# The effective valence shell Hamiltonian and its three-body terms

**To be shown.** On a complete valence space with one averaged valence orbital energy, quasi-degenerate perturbation theory through second order gives

$$H_v=E_c+W_1+W_2+W_3 .$$

Here $E_c$ is a number and $W_\rho$ is a $\rho$-body operator on the valence orbitals, with coefficients that do not depend on the number of valence electrons. We find $W_3$ explicitly, prove that order $\nu$ contains at most $(\nu+1)$-body operators, and evaluate $H_v$ for a π-electron model of trans-butadiene.

## 1. Premises and conventions

**(P1) Hamiltonian.** In a finite orthonormal set of spin orbitals,

$$H=\sum_{pq}h_{pq}a_p^\dagger a_q+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,a_p^\dagger a_q^\dagger a_sa_r ,$$

where $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$, and in $\langle pq|rs\rangle$ the first electron occupies $p$ and $r$.

**(P2) Complete valence space.** The spin orbitals are divided into $N_c$ core orbitals $c,d$, valence orbitals $i,j,k,l,m,n$, and excited orbitals $e,f$. The label $x$ runs over core and excited orbitals. The model space is spanned by all determinants with the core full and the excited orbitals empty, for every number $N_v$ of valence electrons. Its projector is $P$, and $Q=1-P$.

**(P3) Averaged valence energy.** The zeroth-order Hamiltonian is $H_0=\sum_p\varepsilon_pa_p^\dagger a_p$. Every valence orbital is given the same energy $\varepsilon_v$, the mean of the original valence orbital energies, and $\varepsilon_c<\varepsilon_v<\varepsilon_e$ for all $c$ and $e$. The same orbitals and energies serve for all $N_v$. The perturbation $V=H-H_0$ includes the valence splittings removed by the averaging.

**(P4) Expansion.** Results are formal power series in $\lambda$ for $H_0+\lambda V$, truncated at the stated order and evaluated at $\lambda=1$.

A *string of rank* $\rho$ is a product of $\rho$ creators followed by $\rho$ annihilators. A $\rho$-body operator is a sum of such strings. The rank of a general operator is the highest rank among its strings.

## 2. The model space is an eigenspace of $H_0$

Let $N$ be the total electron number. Using $a_c^\dagger a_c=1-a_ca_c^\dagger$, and eliminating the valence occupations in favour of $N$, we obtain

$$H_0=\sum_c\varepsilon_c+\varepsilon_v(N-N_c)+K,$$

$$K=\sum_c(\varepsilon_v-\varepsilon_c)\,a_ca_c^\dagger+\sum_e(\varepsilon_e-\varepsilon_v)\,a_e^\dagger a_e . \tag{1}$$

By (P3), each core hole and each excited electron adds a positive amount to $K$. Hence $K=0$ on the model space and $K>0$ on its complement, so $Q/K$ is well defined. At fixed $N$ the model space is the lowest eigenspace of $H_0$, and $K$ is the zeroth-order excitation energy. Because of the averaging, $K$ contains no valence operator.

## 3. Decoupling the model space

Every string $s$ obeys $[H_0,s]=\omega s$, where $\omega$ is the sum of the orbital energies created minus the sum of those annihilated. For an operator $O$, let $O_0$ be the sum of its terms with $\omega=0$. Let $\mathcal LO$ be the sum of the remaining terms, each divided by its $\omega$. Then

$$[H_0,\mathcal LO]=O-O_0 . \tag{2}$$

Transform the Hamiltonian with $S=\sum_{\nu\ge1}\lambda^\nu S_\nu$:

$$\tilde H=e^{S}(H_0+\lambda V)e^{-S}=H_0+\lambda V+[S,H_0+\lambda V]+\tfrac12[S,[S,H_0+\lambda V]]+\dots$$

The coefficient of $\lambda^\nu$ has the form $[S_\nu,H_0]+R_\nu$, where $R_\nu$ is built from $H_0$, $V$ and $S_1,\dots,S_{\nu-1}$. Choose $S_\nu=\mathcal LR_\nu$. By (2) the coefficient becomes $(R_\nu)_0$.

Taking the adjoint of a string reverses the sign of $\omega$. A Hermitian $R_\nu$ therefore gives an anti-Hermitian $S_\nu$, and by induction $e^S$ is unitary. The operator $\tilde H$ commutes with $H_0$ and $N$, hence with $K$ and $P$. It follows that

$$H_v=P\tilde HP$$

is Hermitian, and that its eigenvalues are the series for those levels that start in the model space at $\lambda=0$. The electron number has entered nowhere in the construction of $S$, so one operator $H_v$ serves for all $N_v$.

The first two orders are

$$R_1=V,\qquad R_2=[S_1,V]+\tfrac12[S_1,[S_1,H_0]]=\tfrac12[S_1,V+V_0],$$

where $[S_1,H_0]=V_0-V$ was used. A string with $\omega\neq0$ either annihilates a model state or takes it to a state with $K=\omega$. Therefore

$$PO_0P=POP,\qquad S_1P=\frac QKVP,\qquad PS_1=-PV\frac QK .$$

Since $V_0$ commutes with $P$ and $PS_1P=0$, the term $P[S_1,V_0]P$ vanishes. The two halves of $\frac12P[S_1,V]P$ are equal, and through second order

$$H_v=PHP-PV\frac QKVP . \tag{3}$$

## 4. Reduction to valence operators

Let $|0\rangle$ be the closed-core determinant, and let braces denote normal order with respect to it. Wick's theorem gives

$$H=E_{\rm core}+\sum_{pq}F_{pq}\{a_p^\dagger a_q\}+\frac14\sum_{pqrs}\langle pq\|rs\rangle\{a_p^\dagger a_q^\dagger a_sa_r\},$$

$$E_{\rm core}=\sum_ch_{cc}+\frac12\sum_{cd}\langle cd\|cd\rangle,\qquad F_{pq}=h_{pq}+\sum_c\langle pc\|qc\rangle .$$

A normal-ordered term containing $a_e$ or $a_c^\dagger$ annihilates the model space. Any other term containing $a_e^\dagger$ or $a_c$ leads out of it. The first part of (3) thus consists of the terms with valence labels alone:

$$PHP=E_{\rm core}+\sum_{ij}F_{ij}a_i^\dagger a_j+\frac14\sum_{ijmn}\langle ij\|mn\rangle a_i^\dagger a_j^\dagger a_na_m . \tag{4}$$

From here on, valence operators are understood to act on the model space.

For the second part, $QVP=QHP$, because $H_0$ commutes with $P$. A contributing term creates up to two excited electrons and up to two core holes, and at least one of either. This makes $3\times3-1=8$ classes. Anticommuting the non-valence operators to the left gives

$$QVP=\sum_\alpha\Omega_\alpha B_\alpha P ,$$

where $\Omega_\alpha$ creates a definite set of holes and excited electrons, and $B_\alpha$ is a valence operator. In the table, pairs are counted once ($e<f$, $c<d$) and the sums run over valence labels.

| Class | $\Omega_\alpha$ | $B_\alpha$ | Highest rank of $B_\alpha^\dagger B_\alpha$ |
|---|---|---|---|
| 1 | $a_e^\dagger$ | $\sum F_{em}a_m+\frac12\sum\langle el\Vert mn\rangle a_l^\dagger a_na_m$ | 3 |
| 2 | $a_c$ | $-\sum F_{ic}a_i^\dagger+\frac12\sum\langle ij\Vert kc\rangle a_i^\dagger a_j^\dagger a_k$ | 3 |
| 3 | $a_e^\dagger a_c$ | $F_{ec}+\sum\langle ei\Vert cj\rangle a_i^\dagger a_j$ | 2 |
| 4 | $a_e^\dagger a_f^\dagger$ | $\frac12\sum\langle ef\Vert mn\rangle a_na_m$ | 2 |
| 5 | $a_da_c$ | $\frac12\sum\langle ij\Vert cd\rangle a_i^\dagger a_j^\dagger$ | 2 |
| 6 | $a_e^\dagger a_f^\dagger a_c$ | $\sum\langle ef\Vert ic\rangle a_i$ | 1 |
| 7 | $a_e^\dagger a_da_c$ | $\sum\langle ei\Vert cd\rangle a_i^\dagger$ | 1 |
| 8 | $a_e^\dagger a_f^\dagger a_da_c$ | $\langle ef\Vert cd\rangle$ | 0 |

The numerical factors are the $\frac14$ of (P1) times the number of equivalent placements of the non-valence labels.

By (1), $\Omega_\alpha B_\alpha P$ has a definite value $\Delta_\alpha>0$ of $K$, whatever the valence occupation. It is the sum of $\varepsilon_e-\varepsilon_v$ over the excited electrons and of $\varepsilon_v-\varepsilon_c$ over the holes. Different sets $\alpha$ are orthogonal, so $P\Omega_\alpha^\dagger\Omega_\beta P=\delta_{\alpha\beta}P$. By the completeness in (P2), $B_\alpha$ maps the model space into itself. Equation (3) becomes

$$H_v=PHP-\sum_\alpha\frac{B_\alpha^\dagger B_\alpha}{\Delta_\alpha}. \tag{5}$$

Now move all valence creators to the left with $a_ia_j^\dagger=\delta_{ij}-a_j^\dagger a_i$. Each step keeps the length of a product or shortens it by two. No $B_\alpha$ has more than three factors, so no product has more than six. This gives the last column of the table and the decomposition

$$H_v=E_c+W_1+W_2+W_3 . \tag{6}$$

All coefficients are made of integrals and orbital energies, and none contains $N_v$.

A $\rho$-body operator annihilates states with fewer than $\rho$ valence electrons. The constant is therefore $\langle0|H_v|0\rangle$, to which classes 2, 3, 5, 7 and 8 contribute:

$$E_c=E_{\rm core}+\sum_{cp}\frac{|F_{pc}|^2}{\varepsilon_c-\varepsilon_p}+\frac14\sum_{cdpq}\frac{|\langle pq\|cd\rangle|^2}{\varepsilon_c+\varepsilon_d-\varepsilon_p-\varepsilon_q},$$

with $p,q$ running over valence and excited orbitals. With $|i\rangle=a_i^\dagger|0\rangle$ and $|ij\rangle=a_i^\dagger a_j^\dagger|0\rangle$, the next two operators follow from (5) in turn:

$$\langle i|W_1|j\rangle=\langle i|H_v|j\rangle-E_c\delta_{ij},\qquad\langle ij|W_2|mn\rangle=\langle ij|H_v-E_c-W_1|mn\rangle .$$

The blocks with $N_v\le2$ thus fix $E_c$, $W_1$ and $W_2$, while $W_3$ first acts at $N_v=3$.

## 5. The three-body operator

Six valence factors arise from the product of the two cubic terms in class 1 or in class 2. The three-body part is what remains of these products when no Kronecker delta is taken.

**Excited orbital.** Here $\Delta_\alpha=\varepsilon_e-\varepsilon_v$, and the cubic terms contribute

$$\frac14\sum_{ijklmn}\frac{\langle ij\|ek\rangle\langle el\|mn\rangle}{\varepsilon_v-\varepsilon_e}\,a_i^\dagger a_j^\dagger a_k\,a_l^\dagger a_na_m .$$

Since $a_ka_na_m=a_na_ma_k$,

$$a_i^\dagger a_j^\dagger a_ka_l^\dagger a_na_m=\delta_{kl}\,a_i^\dagger a_j^\dagger a_na_m-a_i^\dagger a_j^\dagger a_l^\dagger a_na_ma_k .$$

The first term belongs to $W_2$. The minus sign of the second is absorbed by $\langle ij\|ek\rangle=-\langle ij\|ke\rangle$. The coefficient of $a_i^\dagger a_j^\dagger a_l^\dagger a_na_ma_k$ is then $\frac14\langle ij\|ke\rangle\langle el\|mn\rangle/(\varepsilon_v-\varepsilon_e)$.

**Core orbital.** Here $\Delta_\alpha=\varepsilon_v-\varepsilon_c$, and the cubic terms contribute

$$-\frac14\sum_{ijklmn}\frac{\langle lc\|mn\rangle\langle ij\|kc\rangle}{\varepsilon_v-\varepsilon_c}\,a_l^\dagger a_na_m\,a_i^\dagger a_j^\dagger a_k .$$

Moving the pair $a_i^\dagger a_j^\dagger$ to the far left is an even permutation, so

$$a_l^\dagger a_na_ma_i^\dagger a_j^\dagger a_k=a_i^\dagger a_j^\dagger a_l^\dagger a_na_ma_k+\text{strings of rank 2 and 1}.$$

The overall minus sign is absorbed by $\langle lc\|mn\rangle=-\langle cl\|mn\rangle$. The coefficient is $\frac14\langle ij\|kc\rangle\langle cl\|mn\rangle/(\varepsilon_v-\varepsilon_c)$, of the same form as before.

**Result.** The two cases combine into one sum over all non-valence orbitals:

$$\boxed{W_3=\frac14\sum_{ijklmn}\sum_x\frac{\langle ij\|kx\rangle\langle xl\|mn\rangle}{\varepsilon_v-\varepsilon_x}\,a_i^\dagger a_j^\dagger a_l^\dagger a_na_ma_k} \tag{7}$$

The denominator is negative for excited orbitals and positive for core orbitals.

Between the determinants $|ijl\rangle=a_i^\dagger a_j^\dagger a_l^\dagger|0\rangle$ and $|kmn\rangle$, the operator (7) gives $3!\times3!$ signed terms. Antisymmetry in $ij$ and in $mn$ makes them equal in groups of four, which cancels the factor $\frac14$. Nine terms remain for each $x$, labelled by the cyclic permutations of the two triples:

$$\langle ijl|W_3|kmn\rangle=\sum_{{\rm cyc}(ijl)}\ \sum_{{\rm cyc}(kmn)}\ \sum_x\frac{\langle ij\|kx\rangle\langle xl\|mn\rangle}{\varepsilon_v-\varepsilon_x}. \tag{8}$$

## 6. Order $\nu$ contains at most $(\nu+1)$-body terms

**Commutators.** Take two strings of ranks $\rho$ and $\rho'$, and reorder their product with all creators on the left. The term without Kronecker deltas has rank $\rho+\rho'$. It is the same for both orders of multiplication, because each string has an even number of fermion operators. It cancels in the commutator, which therefore has rank at most $\rho+\rho'-1$.

**Induction.** The operations $O\to O_0$ and $O\to\mathcal LO$ drop or rescale strings and cannot raise the rank. So $R_1=V$ and $S_1$ have rank at most 2. Suppose that $S_\tau$ has rank at most $\tau+1$ for all $\tau<\nu$. A commutator with $S_\tau$ then raises a rank by at most $\tau$. The operator $R_\nu$ consists of two kinds of nested commutator:

- Those that start from $V$, with orders $\tau$ adding up to $\nu-1$, have rank at most $2+(\nu-1)$.
- Those that start from $H_0$, with orders adding up to $\nu$, have rank at most $1+\nu$.

Hence $R_\nu$ and $S_\nu$ have rank at most $\nu+1$, which completes the induction.

**Projection.** Between two projectors $P$, a string with an excited label vanishes. Its core operators either pair off to give a number or make it vanish. What is left is a valence string of no higher rank. The order-$\nu$ part of $H_v$ therefore contains **at most $(\nu+1)$-body operators**.

**The bound is reached.** Take a valence orbital $i$ and an excited orbital $e$ with $\Delta_e=\varepsilon_e-\varepsilon_v$. Let $M$ count the electrons in the other valence orbitals, and choose the two-body perturbation

$$V=M\left[\gamma\,(a_e^\dagger a_i+a_i^\dagger a_e)+u\,a_e^\dagger a_e\right]$$

with real constants $\gamma$ and $u$. The other valence occupations are conserved, so one electron shared by $i$ and $e$ is a two-level problem. Its level shift is

$$\tfrac12(\Delta_e+\lambda uM)-\sqrt{\tfrac14(\Delta_e+\lambda uM)^2+\lambda^2\gamma^2M^2}.$$

This depends on $\lambda$ through $\lambda M$. The term of order $\nu\ge2$ is thus $C_\nu M^\nu\hat n_i$, with $\hat n_i=a_i^\dagger a_i$. The part of the shift proportional to $\gamma^2$ is $-\lambda^2\gamma^2M^2/(\Delta_e+\lambda uM)$, so the polynomial $C_\nu$ contains $-\gamma^2(-u)^{\nu-2}/\Delta_e^{\nu-1}$ and is not identically zero. If there are at least $\nu$ other valence orbitals, $M^\nu$ contains products of $\nu$ distinct occupation numbers, and $M^\nu\hat n_i$ has rank $\nu+1$.

## 7. Illustration: a π Hamiltonian for trans-butadiene

### Model

Represent the carbon chain by four sites $\mu$, each with one orthonormal π orbital and annihilators $b_{\mu\sigma}$. Assume a nearest-neighbour hopping $t$ = 2.5 eV, equal for the three bonds, and an on-site repulsion $U$ = 5 eV. Both are model parameters, and the results below belong to this model:

$$H=-t\sum_{\mu=1}^{3}\sum_\sigma(b_{\mu\sigma}^\dagger b_{\mu+1,\sigma}+{\rm h.c.})+U\sum_{\mu=1}^4\left[\hat n_{\mu\uparrow}\hat n_{\mu\downarrow}-\tfrac12(\hat n_{\mu\uparrow}+\hat n_{\mu\downarrow})\right].$$

The last term fixes the zero of the site energy. The hopping term has the orbitals $\phi_p(\mu)=\sqrt{2/5}\,\sin(p\mu\pi/5)$, $p=1,\dots,4$, with energies $-\Delta,-\delta,\delta,\Delta$, where

$$\Delta=2t\cos\frac\pi5,\qquad\delta=2t\cos\frac{2\pi}5 .$$

From now on numerical labels refer to these orbitals. Take orbital 1 as core, 2 and 3 as valence, and 4 as excited. Then $\varepsilon_1=-\Delta$, $\varepsilon_v=0$ and $\varepsilon_4=\Delta$, which satisfies (P3). The neutral molecule has $N_v=2$.

The spatial integrals $(pq|rs)=\langle pr|qs\rangle=U\sum_\mu\phi_p\phi_q\phi_r\phi_s$ are symmetric in all four labels, so antisymmetrized integrals with four equal spins vanish. Reflection of the chain makes $(pq|rs)$ zero when $p+q+r+s$ is odd. With $g=U/10$, the others are:

- $3g$ for $(pp|pp)$, $(11|44)$ and $(22|33)$;
- $2g$ for the remaining $(pp|qq)$ and for $(12|34)$;
- $g$ for $(13|22)$, $(13|33)$, $(24|22)$ and $(24|33)$;
- $-g$ for $(13|11)$, $(13|44)$, $(24|11)$ and $(24|44)$.

Since $F_{pq}=h_{pq}+(pq|11)$, we have $F_{22}=-\delta-3g$, $F_{33}=\delta-3g$ and $F_{13}=F_{24}=-g$. The core energy is $E_{\rm core}=-2\Delta-7g$.

### The operator $H_v$

Let $\bar\sigma$ be the spin opposite to $\sigma$, and define

$$N_\sigma=\hat n_{2\sigma}+\hat n_{3\sigma},\qquad Z_\sigma=\hat n_{2\sigma}-\hat n_{3\sigma},\qquad X_\sigma=a_{2\sigma}^\dagger a_{3\sigma}+a_{3\sigma}^\dagger a_{2\sigma},$$

$$Y_\sigma=a_{2\bar\sigma}^\dagger a_{3\sigma}+a_{3\bar\sigma}^\dagger a_{2\sigma},\qquad D=a_{2\downarrow}a_{2\uparrow}+a_{3\downarrow}a_{3\uparrow}.$$

Equation (4) becomes

$$PHP=E_{\rm core}-3gN_v-\delta(Z_\uparrow+Z_\downarrow)+3g(N_\uparrow N_\downarrow+X_\uparrow X_\downarrow).$$

Up to overall signs, which drop out of (5), the operators $B_\alpha$ are:

| Class | $B_\alpha$ | $\Delta_\alpha$ |
|---|---|---|
| 1 | $g[a_{2\sigma}(N_{\bar\sigma}-1)+a_{3\sigma}X_{\bar\sigma}]$ | $\Delta$ |
| 2 | $g[a_{3\sigma}^\dagger(N_{\bar\sigma}-1)+a_{2\sigma}^\dagger X_{\bar\sigma}]$ | $\Delta$ |
| 3 | $2gX_\sigma$ and $2gY_\sigma$ | $2\Delta$ |
| 4, 5 | $2gD$ and $2gD^\dagger$ | $2\Delta$ |
| 6, 7 | $ga_{3\sigma}$ and $ga_{2\sigma}^\dagger$ | $3\Delta$ |
| 8 | $3g$ | $4\Delta$ |

Use $(N_\sigma-1)X_\sigma=0$ and $(N_\sigma-1)^2=1-X_\sigma^2$. With $\kappa=g^2/\Delta$, equation (5) gives $H_v=PHP-\kappa G$, where

$$G=\sum_\sigma\left[1+Z_\sigma(1-2X_{\bar\sigma}^2)\right]+2\sum_\sigma(X_\sigma^2+Y_\sigma^\dagger Y_\sigma)+2(D^\dagger D+DD^\dagger)+\frac13\sum_\sigma(1-Z_\sigma)+\frac94 .$$

The five terms come from classes 1 and 2, class 3, classes 4 and 5, classes 6 and 7, and class 8. Because $X_\sigma^2=N_\sigma-2\hat n_{2\sigma}\hat n_{3\sigma}$, the first term contains the three-body operator

$$W_3=-4\kappa\sum_\sigma(\hat n_{2\sigma}-\hat n_{3\sigma})\,\hat n_{2\bar\sigma}\hat n_{3\bar\sigma}. \tag{9}$$

As a check, apply (8) to the anion determinant $|2{\uparrow}\,2{\downarrow}\,3{\uparrow}\rangle$. The orbital $x=4{\downarrow}$ gives two terms $g^2/(-\Delta)$, and $x=1{\downarrow}$ gives two terms $-g^2/\Delta$. Their sum is $-4\kappa$, as (9) requires. For $N_v=4$ the operator (9) vanishes, since $\hat n_{2\sigma}=\hat n_{3\sigma}=1$.

### Levels

The diagonal elements are listed below. The last four columns are the contributions to $G$, to each row of which class 8 adds $\frac94$.

| $N_v$ | Determinant | $PHP-E_{\rm core}$ | Classes 1, 2 | Class 3 | Classes 4, 5 | Classes 6, 7 |
|---|---|---|---|---|---|---|
| 0 | core | $0$ | 2 | 0 | 4 | 2/3 |
| 1 | $2{\uparrow}$ | $-\delta-3g$ | 3 | 4 | 2 | 1/3 |
| 2 | $2{\uparrow}\,2{\downarrow}$ | $-2\delta-3g$ | 0 | 8 | 4 | 0 |
| 2 | $3{\uparrow}\,3{\downarrow}$ | $2\delta-3g$ | 4 | 8 | 4 | 4/3 |
| 3 | $2{\uparrow}\,2{\downarrow}\,3{\uparrow}$ | $-\delta-3g$ | 3 | 4 | 2 | 1/3 |
| 4 | full | $0$ | 2 | 0 | 4 | 2/3 |

The two determinants with $N_v=2$ are coupled by $3g$ in $PHP$. Their coupling in $G$ is zero, because class 3 gives $-4$ and classes 4 and 5 give $+4$. Spin and reflection symmetry leave the other listed determinants uncoupled. For the assumed parameters the lowest levels $E(N_v)$ are

$$E(0)=E(4)=E_c=E_{\rm core}-\left(6+\tfrac23+\tfrac94\right)\kappa,$$

$$E(1)=E(3)=E_c-\delta-3g-\tfrac83\kappa,$$

$$E(2)=E_c-3g-8\kappa-\sqrt{\left(2\delta-\tfrac83\kappa\right)^2+9g^2}.$$

The parameters give $\Delta$ = 4.05 eV, $\delta$ = 1.55 eV, $g$ = 0.500 eV and $\kappa$ = 0.0618 eV. The single operator $H_v$ then yields five charge states:

| Species | $N_v$ | Lowest level of $H_v$ (eV) | Lowest level of $H_v-W_3$ (eV) |
|---|---|---|---|
| dication | 0 | -12.141 | -12.141 |
| cation | 1 | -15.351 | -15.351 |
| neutral | 2 | -17.423 | -17.423 |
| anion | 3 | -15.351 | -15.104 |
| dianion | 4 | -12.141 | -12.141 |

The equality of the cation and anion levels follows from a symmetry. The substitution $b_{\mu\sigma}\to(-1)^\mu b_{\mu\sigma}^\dagger$ sends $a_{p\sigma}$ to $-a_{5-p,\sigma}^\dagger$ and leaves both $H$ and $H_0$ unchanged. It turns $N_v$ into $4-N_v$, so these two spectra agree at every order.

Omitting $W_3$ leaves the cation unchanged and raises the anion by $4\kappa$ = 0.247 eV, which breaks this symmetry. The second-order charge gap of the model, $E(1)+E(3)-2E(2)$, is **4.14 eV** with the three-body term and 4.39 eV without it.

Omitting the three-body operator (9) raises the anion level, and hence the gap, by $4\kappa=4g^2/\Delta$, an error that grows as $U^2$. The figure shows the second-order gap with and without $W_3$ as a function of $U$ at fixed $t$ = 2.5 eV. Both curves start from the orbital splitting $2\delta$ = 3.09 eV; at the assumed $U$ = 5 eV the repulsion has widened the gap of $H_v$ by 1.05 eV, and the omission adds a further 0.247 eV.

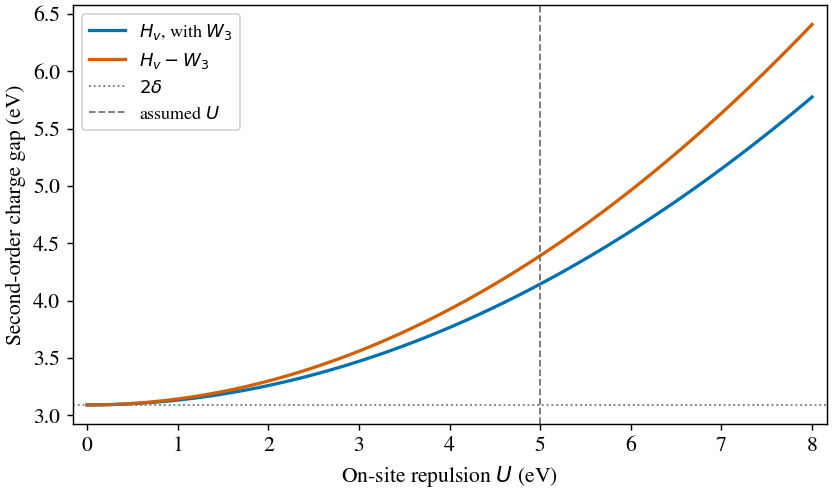

